\section{State-targeted energy projection: level shift and local convergence factor}

\subsection{Premises and conventions}

State-targeted energy projection (STEP) is a self-consistent-field iteration in which the virtual orbitals are raised by an energy $\eta$ before the lowest orbitals are filled. We derive which determinants are its fixed points and how an error near such a point changes in one step. The premises are these.

\begin{enumerate}
\item The energy is that of unrestricted Hartree--Fock theory in a finite real basis with positive definite overlap matrix $S$. The orbitals are real and have spin $\alpha$ or $\beta$. The electron numbers $N_\alpha$ and $N_\beta$ are fixed, and all one-electron matrices are block diagonal in spin.
\item The electrons repel through the Coulomb potential $v(r_{12})>0$.
\item The virtual projector is rebuilt from the current orbitals at every step, and $\eta$ is constant. The plain iteration uses no damping or extrapolation.
\end{enumerate}

Indices $i,j$ denote occupied spin orbitals, $a,b$ virtual ones and $p,q,r,s$ any. The two members of a pair $ai$ have the same spin. The two-electron integrals, spin sums included, are
\begin{equation}
(pq|rs)=\iint \phi_p(1)\phi_q(1)\,v(r_{12})\,\phi_r(2)\phi_s(2)\,d1\,d2 .
\end{equation}

Let $C=(C_o,C_v)$ hold the occupied and virtual orbital coefficients, with $C^TSC=1$, and let $Q=C_vC_v^T$. With the Fock matrix $F$, one step solves
\begin{equation}
F'C'=SC'\varepsilon',\qquad F'=F+\eta\,SQS .
\label{eq:step-ao}
\end{equation}
Orthonormality gives $SQS\,C_o=0$ and $SQS\,C_v=SC_v$, so the added term acts as zero on the occupied space and as $\eta$ on the virtual space.

To remove the overlap, define $\tilde F=S^{-1/2}FS^{-1/2}$, $\tilde Q=S^{1/2}QS^{1/2}$ and $\tilde P=S^{1/2}C_oC_o^TS^{1/2}$. Since $S^{1/2}C$ is an orthogonal matrix, $\tilde P$ and $\tilde Q$ are orthogonal projectors whose sum is the unit matrix. Multiplying $F'$ by $S^{-1/2}$ on both sides and dropping the tildes gives
\begin{equation}
F'(P)=F(P)+\eta\,(1-P).
\label{eq:step-shift}
\end{equation}
The plain iteration is the map $P\mapsto\Phi(P)$, where $\Phi(P)$ projects on the $N_\sigma$ lowest eigenvectors of $F'(P)$ for each spin $\sigma$ (Aufbau filling). It is defined where a gap separates these eigenvalues from the higher ones of the same spin.

With the one-electron Hamiltonian $h$, the electronic energy and the Fock matrix are
\begin{equation}
E(P)=\operatorname{tr}(hP)+\tfrac12\operatorname{tr}\bigl(P\,G[P]\bigr),\qquad F(P)=h+G[P],
\end{equation}
\begin{equation}
G[P]_{pq}=\sum_{rs}\bigl[(pq|rs)-(pr|qs)\bigr]P_{rs}.
\label{eq:step-G}
\end{equation}
The map $G$ is linear, and the symmetry of the integrals gives $\operatorname{tr}(\Delta\,G[P])=\operatorname{tr}(P\,G[\Delta])$ for symmetric $\Delta$. Hence
\begin{equation}
E(P+\Delta)=E(P)+\operatorname{tr}\bigl(F(P)\Delta\bigr)+\tfrac12\operatorname{tr}\bigl(\Delta\,G[\Delta]\bigr).
\label{eq:step-expand}
\end{equation}

\subsection{Stationary points and the Aufbau threshold}

Every projector near a given $P$ with the same electron numbers is $e^{Z}Pe^{-Z}$, where $Z=\sum_{ai}\kappa_{ai}(|a\rangle\langle i|-|i\rangle\langle a|)$. Expanding the exponentials, with the occupied block written first, gives
\begin{equation}
e^{Z}Pe^{-Z}-P=
\begin{pmatrix}-\kappa^T\kappa&\kappa^T\\ \kappa&\kappa\kappa^T\end{pmatrix}+O(\kappa^3).
\label{eq:step-dP}
\end{equation}
By Eq.~\eqref{eq:step-expand} the first-order energy change is $2\sum_{ai}F_{ai}\kappa_{ai}$. Thus $P$ is stationary if and only if all $F_{ai}$ vanish, that is, $[F(P),P]=0$. Because $1-P$ commutes with $P$,
\begin{equation}
[F'(P),P]=[F(P),P].
\label{eq:step-comm}
\end{equation}
The shift therefore leaves the stationarity condition unchanged, and it leaves the stationary energies unchanged because $E$ does not contain $\eta$. Premise 3 is needed here: a projector frozen at $Q_0$ would add $\eta[Q_0,P]$ to the right-hand side.

A fixed point of $\Phi$ is a spectral projector of its own $F'$. It commutes with $F'$ and is stationary by Eq.~\eqref{eq:step-comm}. Conversely, let $P_*$ be stationary, and choose canonical orbitals that diagonalise $F_*=F(P_*)$ within the occupied and virtual spaces, with energies $\varepsilon_i$ and $\varepsilon_a$. The same orbitals diagonalise $F'(P_*)$, with eigenvalues $\varepsilon_i$ and $\varepsilon_a+\eta$. Aufbau filling returns $P_*$ if and only if $\varepsilon_a+\eta>\varepsilon_i$ for every pair, or
\begin{equation}
\eta>\eta_0\equiv\max_{ai}\,(\varepsilon_i-\varepsilon_a).
\label{eq:step-eta0}
\end{equation}
A determinant with a virtual orbital below an occupied one of the same spin has $\eta_0>0$ and needs a positive shift to become a fixed point. Equation~\eqref{eq:step-eta0} is assumed from here on.

\subsection{Energy and gradient near a stationary point}

Measure $\kappa$ from $P_*$ in its canonical orbitals, and treat it as a vector with the compound index $ai$. The first-order part of Eq.~\eqref{eq:step-dP} is $\Delta_1=\sum_{bj}\kappa_{bj}(|b\rangle\langle j|+|j\rangle\langle b|)$. Inserting it in Eq.~\eqref{eq:step-G} gives $G[\Delta_1]_{ai}=(K\kappa)_{ai}$, with the symmetric matrix
\begin{equation}
K_{ai,bj}=2(ai|bj)-(ab|ij)-(aj|ib).
\label{eq:step-K}
\end{equation}
Define also the diagonal matrix $D_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}$.

Since $F_*$ is diagonal, the term $\operatorname{tr}(F_*\Delta)$ in Eq.~\eqref{eq:step-expand} picks out the diagonal blocks of Eq.~\eqref{eq:step-dP} and equals $\sum_{ai}(\varepsilon_a-\varepsilon_i)\kappa_{ai}^2$ to second order. In the last term the two off-diagonal blocks of $\Delta_1$ contribute equally, which cancels the factor $\tfrac12$ and leaves $\kappa^TK\kappa$. Therefore
\begin{equation}
E=E_*+\kappa^TH\kappa+O(\kappa^3),\qquad H=D+K=A+B,
\label{eq:step-H}
\end{equation}
where
\begin{equation}
A_{ai,bj}=D_{ai,bj}+(ai|bj)-(ab|ij),\qquad B_{ai,bj}=(ai|bj)-(aj|ib).
\end{equation}
In this convention the matrix of second derivatives is $2H$. A negative mode is a direction of negative curvature of $E$, and the number of independent negative modes is the number of negative eigenvalues of $H$.

The residual $g$ is the virtual--occupied block of the Fock matrix in the rotated orbitals. To first order,
\begin{equation}
g_{ai}=\bigl(e^{-Z}F(P)\,e^{Z}\bigr)_{ai}=[F_*,Z]_{ai}+G[\Delta_1]_{ai}=(H\kappa)_{ai}.
\label{eq:step-g}
\end{equation}

\subsection{The error map}

Equation~\eqref{eq:step-eta0} opens a gap in $F'(P_*)$. The spectral projector of an isolated group of eigenvalues depends analytically on the matrix, so $\Phi$ is smooth near $P_*$ and the error $\kappa'$ after one step is of order $\kappa$. From Eq.~\eqref{eq:step-shift},
\begin{equation}
F'(P)=F'(P_*)+G[\Delta_1]-\eta\Delta_1+O(\kappa^2).
\end{equation}
The term $-\eta\Delta_1$ appears because the virtual projector moves with the orbitals. The virtual--occupied block is thus $F'_{vo}=(K-\eta)\kappa+O(\kappa^2)$.

Up to terms of third order, the new occupied space is spanned by the vectors $|i\rangle+\sum_a\kappa'_{ai}|a\rangle$. This space must be invariant under $F'(P)$. The virtual components of the image of each vector must then equal $\kappa'$ times its occupied components, which in block form reads
\begin{equation}
F'_{vo}+F'_{vv}\kappa'=\kappa'\,\bigl(F'_{oo}+F'_{ov}\kappa'\bigr).
\end{equation}
At first order $F'_{vv}$ and $F'_{oo}$ take their values at $P_*$, and the term containing $F'_{ov}$ drops out:
\begin{equation}
(\varepsilon_a+\eta-\varepsilon_i)\,\kappa'_{ai}=\eta\,\kappa_{ai}-(K\kappa)_{ai}.
\end{equation}
Put $W=D+\eta$. Its smallest diagonal element is $\eta-\eta_0$, so $W$ is positive definite. Using $\eta-K=W-H$ we obtain the error map
\begin{equation}
\kappa'=T\kappa+O(\kappa^2),\qquad T=1-(D+\eta)^{-1}H .
\label{eq:step-T}
\end{equation}
By Eq.~\eqref{eq:step-g} the step is $\kappa'-\kappa=-W^{-1}g$ to first order, a gradient step with the positive definite preconditioner $W^{-1}$.

\subsection{The local convergence factor}

The matrix $W^{-1}H$ is similar to the symmetric matrix $W^{-1/2}HW^{-1/2}$. It therefore has real eigenvalues and a complete set of eigenvectors,
\begin{equation}
Hv_k=\lambda_kWv_k,\qquad v_k^TWv_l=\delta_{kl}.
\label{eq:step-gen}
\end{equation}
Write $\kappa=\sum_kx_kv_k$. A step multiplies $x_k$ by $\mu_k=1-\lambda_k$, and the local convergence factor is
\begin{equation}
\rho(\eta)=\max_k|1-\lambda_k(\eta)| .
\label{eq:step-rho}
\end{equation}
In the norm $\|\kappa\|^2=\kappa^TW\kappa=\sum_kx_k^2$, Eq.~\eqref{eq:step-T} gives $\|\kappa'\|\le\rho\|\kappa\|+c\|\kappa\|^2$ near $P_*$, with a constant $c$. For $\rho<1$ every sufficiently close start therefore converges, and in the linear map the slowest mode takes $\ln10/|\ln\rho|$ steps to fall by a factor of ten. For $\rho>1$ the fixed point is unstable, by the theorem on linearised instability of smooth maps.

The condition $\rho<1$ means $0<\lambda_k<2$ for all $k$. By Sylvester's law of inertia, the $\lambda_k$ have the same numbers of positive, zero and negative values as the eigenvalues $\omega_k$ of $H$. The lower inequality thus requires $H$ to be positive definite. The upper one requires the same of $2W-H=2\eta-(H-2D)$. Within the range \eqref{eq:step-eta0},
\begin{equation}
\rho<1\iff H\text{ is positive definite and }\eta>\eta_1\equiv\tfrac12\operatorname{eig}_{\max}(H-2D),
\label{eq:step-conv}
\end{equation}
where $\operatorname{eig}_{\max}$ and $\operatorname{eig}_{\min}$ denote the largest and smallest eigenvalue.

For positive definite $H$, the Rayleigh quotient $\kappa^TH\kappa/(\kappa^TD\kappa+\eta\,\kappa^T\kappa)$ decreases with $\eta$ for every $\kappa\ne0$. By the min--max theorem so does each $\lambda_k$. In $\rho=\max(1-\lambda_{\min},\lambda_{\max}-1)$ the first entry then rises and the second falls. If they cross above $\eta_0$, the best shift is at the crossing:
\begin{equation}
\lambda_{\min}+\lambda_{\max}=2,\qquad \rho=\frac{\lambda_{\max}-\lambda_{\min}}{\lambda_{\max}+\lambda_{\min}} .
\end{equation}
Otherwise the sum stays below 2, and $\rho$ increases over the whole range $\eta>\eta_0$. For any $H$, the limit $\eta W^{-1}\to1$ gives
\begin{equation}
\mu_k=1-\omega_k/\eta+O(\eta^{-2})\qquad(\eta\to\infty),
\label{eq:step-large}
\end{equation}
so a large shift slows the change of every mode.

\subsection{Negative modes}

By the inertia law, each negative eigenvalue of $H$ yields one $\lambda_k<0$ and hence one $\mu_k>1$, whatever the value of $\eta>\eta_0$. The energy shows the reason. To second order $E-E_*=\sum_k\lambda_kx_k^2$, and one step changes it by
\begin{equation}
\sum_k\lambda_k(\mu_k^2-1)\,x_k^2=-\sum_k\lambda_k^2\,(2-\lambda_k)\,x_k^2 .
\end{equation}
For $\eta>\eta_1$ no term is positive, so the iteration descends along the negative modes as well as along the positive ones.

Under premises 1 and 2, a determinant with $\eta_0>0$ has at least one negative mode. Take the pair $ai$ that attains the maximum in Eq.~\eqref{eq:step-eta0}, and put $J=(aa|ii)$ and $X=(ai|ai)$. Then
\begin{equation}
J-X=\tfrac12\iint\bigl[\phi_a(1)\phi_i(2)-\phi_i(1)\phi_a(2)\bigr]^2v(r_{12})\,d1\,d2\ge0,
\end{equation}
and Eq.~\eqref{eq:step-K} gives $H_{ai,ai}=-\eta_0-(J-X)<0$. The Rayleigh quotient of this single rotation, $H_{ai,ai}/(\eta-\eta_0)$, is an upper bound on $\lambda_{\min}$. Hence
\begin{equation}
\mu_{\max}\ge1+\frac{\eta_0+J-X}{\eta-\eta_0}>1 .
\label{eq:step-bound}
\end{equation}
The shift makes such a determinant a fixed point, but an unstable one in the full space of rotations. The following three measures control the growing modes under the conditions stated with each.

\paragraph{Symmetry.}
Let a group of orthogonal matrices $U$ commute with $h$ and $P_*$ and satisfy $G[UPU^T]=U\,G[P]\,U^T$. If $P$ commutes with every $U$, so do $F'(P)$ and its spectral projector $\Phi(P)$. A symmetric start therefore stays symmetric. The matrices $D$ and $H$ commute with the action of the group on $\kappa$, so the totally symmetric rotations form a block of both. Equations~\eqref{eq:step-rho} and \eqref{eq:step-conv} apply to that block, and negative modes outside it are not excited. The symmetric iteration thus has $\rho<1$ if and only if the totally symmetric block of $H$ is positive definite and $\eta$ exceeds the $\eta_1$ of that block. The threshold $\eta_0$ still involves all pairs, because the filling rule compares orbitals of all symmetries.

\paragraph{Extrapolation.}
Direct inversion in the iterative subspace (DIIS) minimises the norm of $\sum_nc_ng^{(n)}$ subject to $\sum_nc_n=1$. Apply it to the iterates $\kappa^{(n)}=T^n\kappa^{(0)}$, $n=0,\dots,m$, of the linear map, where $m$ is the number of distinct $\mu_k$. The combined residual is $H\,p(T)\kappa^{(0)}$, with $p(z)=\sum_nc_nz^n$ and $p(1)=1$. If $H$ is nonsingular, no $\mu_k$ equals 1, and the polynomial
\begin{equation}
p(z)=\prod_{k=1}^{m}\frac{z-\mu_k}{1-\mu_k},
\label{eq:step-diis}
\end{equation}
taken over the distinct values, is admissible. It gives $p(T)=0$ because $T$ is diagonalisable. The minimum residual is thus zero, and since $H$ is invertible the extrapolated error $\sum_nc_n\kappa^{(n)}$ vanishes too. The signs of the $\lambda_k$ play no part.

\paragraph{Sign reversal (mode following).}
Suppose the vectors $v_k$ with $\lambda_k<0$ are known, and replace the step $-W^{-1}g$ by $-RW^{-1}g$, where
\begin{equation}
R=1-2\sum_{\lambda_k<0}v_kv_k^TW .
\end{equation}
By Eq.~\eqref{eq:step-gen}, $R$ reverses these vectors and leaves the others unchanged. The error map becomes $1-RW^{-1}H$, with the convergence factor
\begin{equation}
\rho_{\mathrm{rev}}=\max_k\bigl|1-|\lambda_k|\bigr| .
\label{eq:step-rev}
\end{equation}
This is below 1 if and only if $0<|\lambda_k|<2$ for all $k$. Thus $H$ must be nonsingular and both $2W-H$ and $2W+H$ positive definite, which requires
\begin{equation}
\eta>\max(\eta_0,\eta_1,\eta_2),\qquad \eta_2\equiv-\tfrac12\operatorname{eig}_{\min}(H+2D).
\label{eq:step-eta2}
\end{equation}
The diagonal element of $H+2D$ for the pair used in Eq.~\eqref{eq:step-bound} gives $\eta_2\ge\tfrac12(3\eta_0+J-X)$. For $\eta_0>0$, sign reversal therefore needs a larger shift than Aufbau filling does.

\subsection{Illustration: a model of the 3s Rydberg state of H$_2$O}

The model has two active electrons of opposite spin in four orthonormal spatial functions and is given the point group $C_{2v}$. Functions 1 and 2, of species $b_1$, represent the lone pair and a function into which it can relax. Functions 3 and 4, of species $a_1$, represent the 3s Rydberg orbital and its relaxation function. All parameters are assumed, so the results belong to the model and not to the molecule.

The matrix $h$ is diagonal, with $h_1=-30$, $h_2=-12$, $h_3=-10$ and $h_4=-5$~eV. The Coulomb integrals $J_{pq}=(pp|qq)$ are
\begin{equation}
(J_{pq})=\begin{pmatrix}
18&12&5&3\\
12&10&5&3\\
5&5&4&3\\
3&3&3&3
\end{pmatrix}\ \mathrm{eV}.
\end{equation}
The exchange integrals $X_{pq}=(pq|pq)$ are $X_{12}=2$, $X_{13}=0.3$ and $X_{34}=0.5$~eV, and $Y=(12|34)=0.5$~eV. All integrals not related to these by index symmetry vanish.

By Eq.~\eqref{eq:step-G}, $F$ is then diagonal whenever $P$ is. The determinant with the $\alpha$ electron in $p$ and the $\beta$ electron in $q$ is therefore stationary, with energy $E_{pq}=h_p+h_q+J_{pq}$. The target is the single determinant $E_{13}$, which lies 7.0~eV above the closed shell $E_{11}$. Its orbital energies are
\begin{equation}
\begin{aligned}
\varepsilon^\alpha_1&=h_1+J_{13},&\varepsilon^\alpha_a&=h_a+J_{1a}-X_{1a}+J_{3a},\\
\varepsilon^\beta_3&=h_3+J_{13},&\varepsilon^\beta_b&=h_b+J_{3b}-X_{3b}+J_{1b},
\end{aligned}
\end{equation}
with $a\ne1$ and $b\ne3$. Adding the diagonal of Eq.~\eqref{eq:step-K} to their differences gives the diagonal elements of $H$, namely $E_{a3}-E_{13}$ for $\alpha$ rotations and $E_{1b}-E_{13}$ for $\beta$ rotations:
\begin{center}
\begin{tabular}{lcrr}
\hline
Rotation&Species&$D_{ai,ai}$ (eV)&$H_{ai,ai}$ (eV)\\
\hline
$\alpha$: $1\to2$&$A_1$&$28.0$&$18.0$\\
$\beta$: $3\to4$&$A_1$&$5.5$&$3.0$\\
$\alpha$: $1\to3$&$B_1$&$23.7$&$19.0$\\
$\beta$: $3\to1$&$B_1$&$-2.3$&$-7.0$\\
$\alpha$: $1\to4$&$B_1$&$26.0$&$23.0$\\
$\beta$: $3\to2$&$B_1$&$10.0$&$5.0$\\
\hline
\end{tabular}
\end{center}
The first two rotations are coupled by $2Y$ and the next two by $2X_{13}$; the other off-diagonal elements vanish.

The empty $\beta$ lone-pair orbital lies below the occupied 3s orbital and sets $\eta_0=2.30$~eV. The matrix $H$ has one negative eigenvalue, $-7.01$~eV, in the $B_1$ block that contains the return of the Rydberg electron to the lone pair. The $A_1$ block is positive definite. The other thresholds are $\eta_1=-1.19$~eV, which is below $\eta_0$ and imposes no condition, and $\eta_2=5.80$~eV. Solving Eq.~\eqref{eq:step-gen} gives the factor $\rho_{A_1}$ of the symmetric iteration, the growth factor $\mu_{\max}$ of the unconstrained one, and $\rho_{\mathrm{rev}}$:
\begin{center}
\begin{tabular}{rrrr}
\hline
$\eta$ (eV)&$\rho_{A_1}$&$\mu_{\max}$&$\rho_{\mathrm{rev}}$\\
\hline
3&0.663&11.0&9.00\\
5&0.725&3.59&1.59\\
10&0.812&1.91&0.812\\
20&0.885&1.40&0.885\\
\hline
\end{tabular}
\end{center}

In the $A_1$ block $\lambda_{\min}+\lambda_{\max}=0.979$ at $\eta_0$. This is below 2, so $\rho_{A_1}$ rises with the shift from its limiting value 0.634 at the Aufbau threshold. At $\eta=5$~eV the slowest symmetric error falls by a factor of ten every 7.2 steps. At the same shift an error along the negative mode grows by a factor of ten every 1.8 steps, with $\mu_{\max}=3.594$ against the lower bound 3.593 of Eq.~\eqref{eq:step-bound}. Sign reversal diverges for the two shifts below $\eta_2$. For the two above it, the Rydberg determinant of the model attracts nearby starts without any symmetry constraint, and the convergence factor is that of the slowest $A_1$ mode.

The error factor per step of the three iterations is plotted against the shift from 3 to 20 eV, on logarithmic axes and with the model integrals held fixed. The unconstrained factor $\mu_{\max}$ falls towards 1 but stays above it, while $\rho_{A_1}$ rises towards 1 from below. The factor $\rho_{\mathrm{rev}}$ drops through 1 at $\eta_2=5.80$ eV and joins $\rho_{A_1}$ at a slightly larger shift, where sign reversal converges fastest.

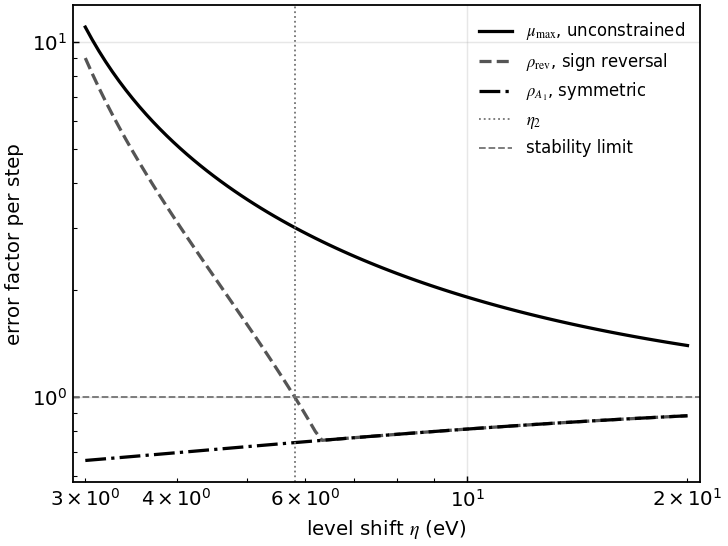

